# A Gamow peak without a sweet spot: leakage through a transistor barrier

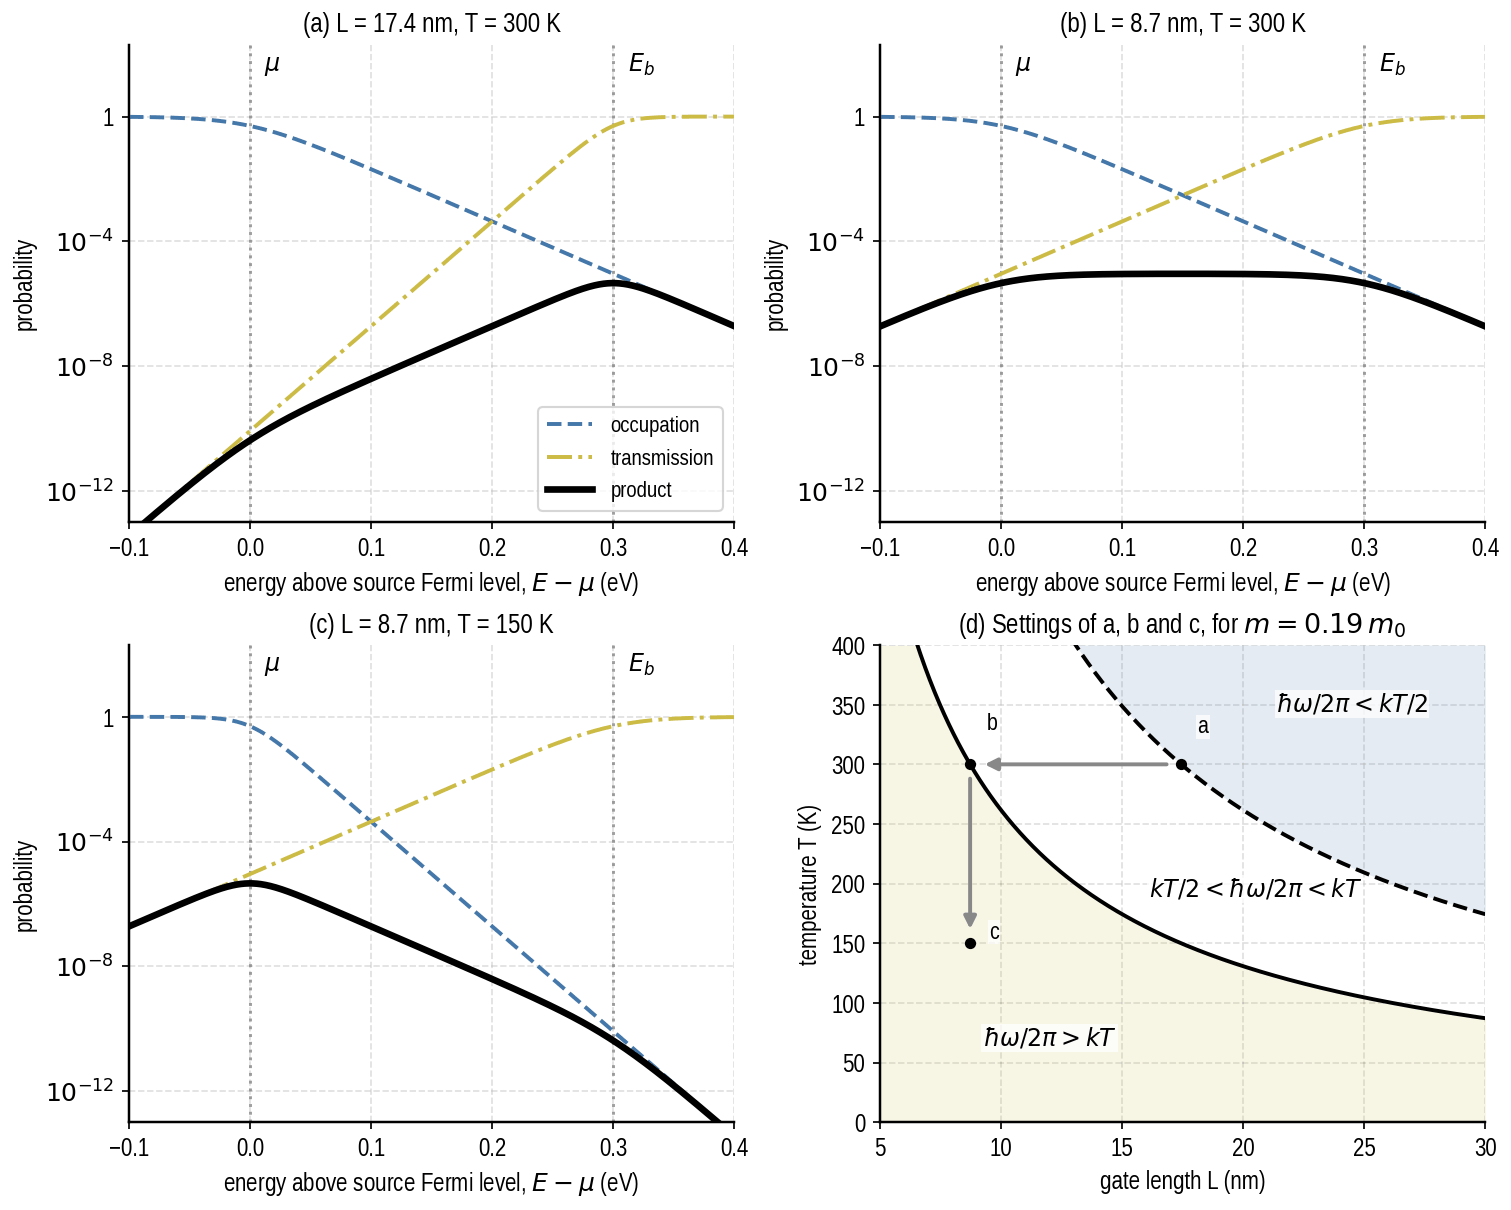

Fusion rates in stars come from multiplying two probabilities: a thermal population that falls with energy and a tunnelling probability that rises with it. Their product is the Gamow peak. The same recipe gives the leakage of a switched-off transistor, where electrons cross a barrier whose top $E_b$ lies 0.3 eV above the source Fermi level $\mu$. Here it is applied to a model with a parabolic barrier and one conducting subband, without scattering. The area under the black product, on a linear scale, sets the current.

## What changes: the slope

For two nuclei, the logarithm of the tunnelling probability flattens as energy rises. At some energy its slope balances the thermal one, and the peak sits there, shifting smoothly with temperature.

Below the top of a parabola, the yellow line is straight. So is the blue one above $\mu$. Between the dotted lines the product therefore follows

$$\ln(\text{product}) \approx \text{const} + E\left(\frac{2\pi}{\hbar\omega}-\frac{1}{kT}\right),$$

where $\omega$ measures the curvature of the barrier top. The bracket contains no energy, so no interior energy is singled out. Compare the black maxima in (a) and (c): each sits at a dotted line, but not the same one. Panel (b) is the balanced case, where every energy between the lines contributes almost equally.

## What the two settings do

Gate length $L$ tilts only the yellow line: with the end heights fixed, $\omega\propto 1/L$, so halving $L$ halves the slope. Temperature tilts only the blue line. The solid curve in (d) marks where the slopes match. To find the temperature that balances a 15 nm gate, go up from 15 nm to that curve.

The cost of balance can be read from (b). Extend the plateau to the $E_b$ line and see which coloured curve it meets. That curve's height there, times $kT$, is the current of a classical barrier, which passes only electrons above the top. The plateau has the same height but a width of about 0.3 eV, so with $kT=0.0259$ eV at 300 K

$$\frac{\text{current in (b)}}{\text{classical current}}\approx\frac{0.3}{0.0259}\approx 12 .$$

Now follow the downward arrow in (d). Halving the temperature would cut the classical current by a factor of about $2e^{0.3/0.0259}\approx2\times10^5$. But the black curve in (c) is the mirror image of the one in (a), so the two areas are practically equal. Cooling has only taken back what shortening the gate had added, a factor of about seven.

A real gate also bends the yellow line. If screening makes the barrier's flanks steeper than the parabola fitted at its top, the bend is opposite to the nuclear one: near balance, the Fermi level and the barrier top compete, and the energies between them lose.